# Smallest pitch of a double-sided cylinder capacitor: the correction for wall taper

## Statement

A double-sided cylinder capacitor is a cup-shaped storage electrode of wall thickness $w$, coated inside and outside with a dielectric of thickness $t$ and embedded in a common plate electrode. The plate must keep a width of at least $g$ between neighbouring cells and a diameter of at least $c$ in the core of the cup. With **vertical walls**, the cells fit at pitch $p$ if and only if

$$p \ge p_0 = 4t + 2w + g + c. \tag{1}$$

A solid pillar of diameter at least $d$, coated on its outside, needs

$$p \ge q_0 = 2t + d + g. \tag{2}$$

If $d < 2t + 2w + c$, then $q_0 < p_0$. Shrinking the pitch at fixed $t$, $w$, $g$, $c$ and $d$ then forces the change from cylinder to pillar when $p$ falls below $p_0$. Below $q_0$ neither shape fits.

The assumption examined here is that of vertical walls. Let the electrode have height $H$, and let its wall lean outward by an angle $\theta$ from the vertical, so that the cup is widest at the top. The smallest pitch of the cylinder becomes

$$p_\theta = 2t + g + c + \frac{2(w+t)}{\cos\theta} + 2L\tan\theta, \qquad L = H - w - t, \tag{3}$$

where $L$ is the depth of the core. To first order in $\theta$, taken in radians, the correction is

$$\Delta p = p_\theta - p_0 \approx 2L\theta. \tag{4}$$

The smallest pitch of the pillar becomes

$$q_\theta = 2t + d + g + 2H\tan\theta. \tag{5}$$

## Premises

1. The cells are identical, rigid and rotationally symmetric. Their axes are parallel, and $p$ is the distance between the axes of nearest neighbours.
2. The electrode is formed in a mould hole with a flat floor at $z = 0$ and a top at $z = H$. The radius of the hole, which is the outer radius of the electrode, is $R(z) = R_H - (H - z)\tan\theta$, with $0 \le \theta < \pi/2$. The top radius $R_H$ may be chosen freely.
3. The films are conformal: a film of given thickness occupies the points within that distance of the surface it coats. The electrode lines the wall and floor of the hole and is cut flat at $z = H$. The mould is then removed, the dielectric coats the electrode, and the plate fills the remaining space.
4. The limits $g$ and $c$ are horizontal widths. The first applies at every height, the second over the whole depth of the core, and $H > w + t$.

## Where the assumption enters

For $\theta = 0$ the electrode has one outer radius $R$. The coated cell has radius $R + t$, so the gap between neighbours is $p - 2(R + t)$. The core has radius $R - w - t$. The two requirements on the plate are therefore

$$2R \le p - 2t - g, \qquad 2R \ge c + 2w + 2t. \tag{6}$$

A radius that meets both exists if and only if the upper bound is at least as large as the lower bound, which is (1). For the pillar the second requirement is replaced by $2R \ge d$, which gives (2).

The assumption enters when the same $R$ is put into both inequalities of (6). The gap limits the electrode at its top, where it is widest, and the core limits it at the bottom of the core, where the core is narrowest. With a tapered wall the diameter of the electrode differs between these two heights, and the difference has to be added to the pitch.

## Proof for a tapered wall

**The gap.** No point of the electrode lies farther than $R_H$ from the axis. By premise 3, no point of the dielectric lies farther than $R_H + t$. The film reaches this distance at $z = H$, where it wraps round the outer rim. The gap requirement is thus

$$2R_H \le p - 2t - g. \tag{7}$$

**The core.** In a half-plane through the axis, with radial coordinate $r$, the wall of the hole is the line $r = R(z)$. Its outward unit normal has the components $(\cos\theta, -\sin\theta)$. A point $(r, z)$ inside the hole therefore lies at the perpendicular distance $[R(z) - r]\cos\theta$ from this line. The surface of the core lies at the distance $w + t$, so its radius is

$$r_c(z) = R_H - (H - z)\tan\theta - \frac{w+t}{\cos\theta}. \tag{8}$$

The electrode and dielectric on the floor raise the bottom of the core to $z = w + t$, a depth $L$ below the top. The radius (8) is smallest there, and the requirement $2r_c \ge c$ becomes

$$2R_H \ge c + \frac{2(w+t)}{\cos\theta} + 2L\tan\theta. \tag{9}$$

A top radius that satisfies (7) and (9) exists if and only if $p \ge p_\theta$, which proves (3).

**The first correction.** Subtracting (1) from (3) gives

$$\Delta p = 2L\tan\theta + 2(w+t)\left(\frac{1}{\cos\theta} - 1\right). \tag{10}$$

The first term is the diameter lost between the top and the bottom of the core. The second arises because a horizontal cut through a slanted film is wider than the film is thick. Both are positive for $\theta > 0$, so (1) remains necessary but is no longer sufficient. Expansion in $\theta$ gives

$$\Delta p = 2L\theta + (w+t)\,\theta^2 + \tfrac{2}{3}L\,\theta^3 + O(\theta^4),$$

whose leading term is (4). The relative correction is $\Delta p/p_0 \approx 2\theta\,(L/p_0)$: the angle is multiplied by twice the ratio of core depth to pitch.

**The pillar.** A pillar that fills the hole is narrowest at its foot, so it needs $2R_H \ge d + 2H\tan\theta$. Combining this with (7) proves (5).

## Size of the correction

Take a TiO₂ dielectric with $t$ = 8 nm on a Ru wall with $w$ = 5 nm, a gap $g$ = 4 nm and a core $c$ = 4 nm. No property of either material enters. Equation (1) gives $p_0$ = 50 nm.

The height $H$ = 1000 nm and the taper $\theta$ = 0.2° are assumed parameters, and the figures that follow belong to this model. The core depth is $L$ = 987 nm, so $L/p_0$ = 19.7. The first correction (4) is **6.89 nm**, or 13.8 % of $p_0$, which is more than the whole plate gap. The smallest pitch rises to $p_\theta$ = 56.9 nm. All higher orders together, found by subtracting (4) from (10), add 1.9 × 10⁻⁴ nm.

The table repeats the calculation at the same height for three further assumed angles.

| $\theta$ (degrees) | $p_\theta$ (nm) | $\Delta p$ (nm) | $\Delta p/p_0$ (%) | $\Delta p - 2L\theta$ (nm) |
|---|---|---|---|---|
| 0.05 | 51.7 | 1.72 | 3.45 | 1.0 × 10⁻⁵ |
| 0.1 | 53.4 | 3.45 | 6.89 | 4.3 × 10⁻⁵ |
| 0.2 | 56.9 | 6.89 | 13.8 | 1.9 × 10⁻⁴ |
| 0.5 | 67.2 | 17.2 | 34.5 | 0.0014 |

In each row the first-order term reproduces (10) to better than one part in a thousand.

## Consequences

**Closure of the core.** Suppose the tapered cup is built at the uncorrected pitch $p_0$ with the gap held at $g$. Equation (7) then fixes $R_H = c/2 + w + t$. By (8), the core radius vanishes at a depth below the top of

$$s_0 = \frac{c/2 - (w+t)(1/\cos\theta - 1)}{\tan\theta} \approx \frac{c}{2\theta}.$$

The core closes above its intended bottom when $s_0 < L$, which is the condition $\Delta p > c$. To first order this means $\theta > c/(2L)$, or 0.116° in the model. At 0.2° the core ends at $s_0$ = 573 nm. Over the remaining 42 % of the depth $L$, the dielectric fills the cup and leaves no room for the plate.

**A limit on height.** Equation (1) does not contain $H$. For $\theta > 0$, solving $p \ge p_\theta$ for the height gives

$$H \le w + t + \frac{p - p_0 - 2(w+t)(1/\cos\theta - 1)}{2\tan\theta}.$$

At a pitch of 55 nm and the assumed taper, the cylinder can be at most 729 nm tall.

**The change to a pillar.** The pillar fits and the cylinder does not when $q_\theta \le p < p_\theta$. For equal height and taper, (3) and (5) give this interval the width

$$p_\theta - q_\theta = c - d + 2(w+t)\left(\frac{1}{\cos\theta} - \tan\theta\right) \approx p_0 - q_0 - 2(w+t)\,\theta,$$

which is independent of $H$. With an assumed pillar diameter $d$ = 20 nm, the interval runs from 40 to 50 nm for vertical walls and from 47.0 to 56.9 nm at the assumed taper. The taper narrows it by 0.091 nm and raises the pitch at which the cylinder must give way to the pillar by 6.89 nm.

The smallest pitches of the cylinder and the pillar rise with the taper along almost straight, almost parallel lines, so the interval between them moves upward with little change in width. The curves are (3) and (5) against $\theta$ for $H$ = 1000 nm, $t$ = 8 nm, $w$ = 5 nm, $g$ = 4 nm, $c$ = 4 nm and $d$ = 20 nm. Both shapes fit above the upper curve, only the pillar fits between the curves, and neither fits below the lower one.

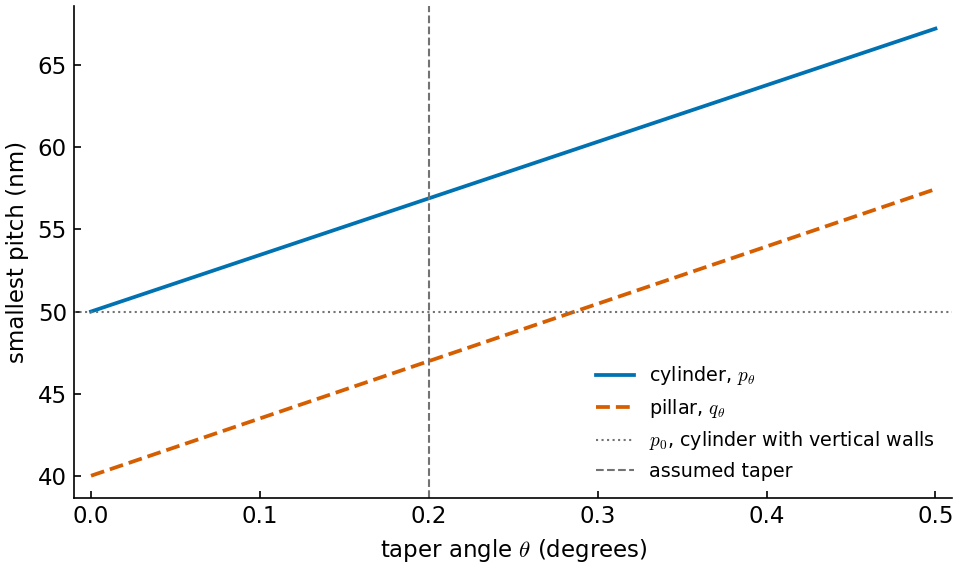

